# Square-root law for the cleaning interval

**1. Model.** Costs are measured in chamber time. Each wafer of a tungsten CVD run adds a thickness $d$ to the edge ring. A clean after $m$ wafers has fixed overhead $a$ and removes the whole deposit at constant rate $v$, costing $a+bm$ with $b=d/v$. Assume each wafer's expected particle loss is $\kappa$ times the deposit thickness halfway through its deposition. The interval then loses

$$\sum_{k=1}^{m}\kappa d\left(k-\tfrac12\right)=cm^2,\qquad c=\frac{\kappa d}{2}.$$

For positive constants $a,b,c$, the mean cost per wafer is

$$C(m)=\frac am+b+cm.$$

**2. Dimensions.** With time $T$ and wafer count $N$ as dimensions, $[a]=T$, $[b]=T/N$ and $[c]=T/N^2$. Together with $m$ they form two independent groups:

$$x=m\sqrt{c/a},\qquad \beta=\frac{b}{2\sqrt{ac}}.$$

The continuous optimum therefore has the form $\sqrt{a/c}\,f(\beta)$.

**3. Optimum.** Since $C'=c-a/m^2$ and $C''>0$,

$$\boxed{m^*=\sqrt{a/c},\qquad C^*=b+2\sqrt{ac}.}$$

Thus $f=1$: $b$ does not shift the optimum. With $x=1+\delta$ and $|\delta|<1$,

$$C-C^*=\sqrt{ac}\,\frac{(x-1)^2}{x}=\sqrt{ac}\,(\delta^2-\delta^3+\dots).$$

Overhead dominates $C-b=(a/m)(1+x^2)$ for $x\ll1$; particles dominate $C-b=cm(1+x^{-2})$ for $x\gg1$. They cross at the optimum.

**4. Small and large $b$.** The sensitivity of the optimal cost is

$$S=\frac{\partial\ln C^*}{\partial\ln a}=\frac{\partial\ln C^*}{\partial\ln c}=\frac{1}{2(1+\beta)}.$$

| Regime | $C^*$ | $S$ |
|---|---|---|
| $\beta\ll1$ | $2\sqrt{ac}\,(1+\beta)$ | $\frac12(1-\beta+\dots)$ |
| $\beta\gg1$ | $b(1+1/\beta)$ | $\frac1{2\beta}(1-1/\beta+\dots)$ |

The crossover is $b=2\sqrt{ac}$.

**5. Small and large $a$ and $c$.** Now take counts as pure integers, $1\le m\le M$, with a cap $M>2$. The difference

$$C(m+1)-C(m)=c-\frac{a}{m(m+1)}$$

increases with $m$. The best interval $n$ is therefore the smallest positive integer with $n(n+1)\ge a/c$, or $M$ if that is smaller.

| Regime | $n$ | $C(n)$ |
|---|---|---|
| Small $a$ or large $c$: $a/c\le2$ | $1$ | $b+c(1+a/c)$ |
| $2<a/c\le M(M-1)$ | $m^*$ rounded up or down | $C^*+\Delta$ |
| Large $a$ or small $c$: $a/c>M(M-1)$ | $M$ | $b+(a/M)(1+cM^2/a)$ |

In the middle regime, $n(n-1)<a/c\le n(n+1)$ gives $|a/n-cn|\le c$. Hence $(a/n+cn)^2\le4ac+c^2$, and

$$0\le\Delta\le\sqrt{4ac+c^2}-2\sqrt{ac}\le\frac{c}{4m^*}.$$

**6. The cap.** Model the deposit as a linearly elastic (001) film with equibiaxial strain $\varepsilon$ on a rigid ring. Its free surface requires a normal strain $-2C_{12}\varepsilon/C_{11}$, so it stores an energy $Y\varepsilon^2md$ per area, with $Y=C_{11}+C_{12}-2C_{12}^2/C_{11}$. Adopt the rule that this must not exceed the adhesion energy $\Gamma$:

$$M=\left\lfloor\frac{\Gamma}{Y\varepsilon^2d}\right\rfloor.$$

**7. Numbers.** Compiled room-temperature values for tungsten (Blaschke), $C_{11}$ = 522.39 GPa and $C_{12}$ = 204.37 GPa, give $Y$ = 567 GPa. Assume the model parameters $a$ = 1000 s, $d$ = 100 nm, $v$ = 10 nm/s, $\kappa$ = 0.01 s/nm, $\varepsilon$ = 0.001 and $\Gamma$ = 5 J/m². The model gives:

- $b$ = 10 s, $c$ = 0.500 s and $M$ = 88;
- $m^*$ = 44.7, $n$ = 45 and $C^*$ = 54.7 s per wafer, with $\Delta$ = 8.6 × 10⁻⁴ s;
- $\beta$ = 0.224 and $S$ = 0.409.

Varying one parameter at a time, the middle regime spans $a$ from 1 s to 3828 s, or $c$ from 0.131 s to 500 s. The $b$ crossover lies at 44.7 s. The model chamber thus lies in the square-root regime, on the small-$b$ side.

The plot below shows the best integer interval $n$ and the continuous optimum $m^*$ against the overhead $a$, with $c$ = 0.500 s and $M$ = 88 held fixed. Between the marked limits, $a$ = 1 s and 3828 s, the staircase $n$ follows the square-root law to within one wafer. For smaller $a$ the ring is cleaned after every wafer, and for larger $a$ the interval stays at the cap $M$ while $m^*$ keeps rising.

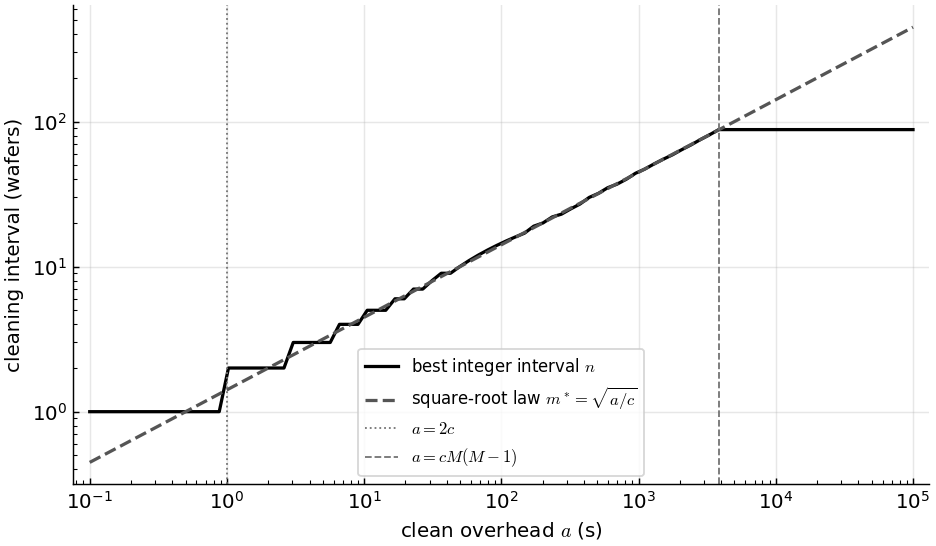

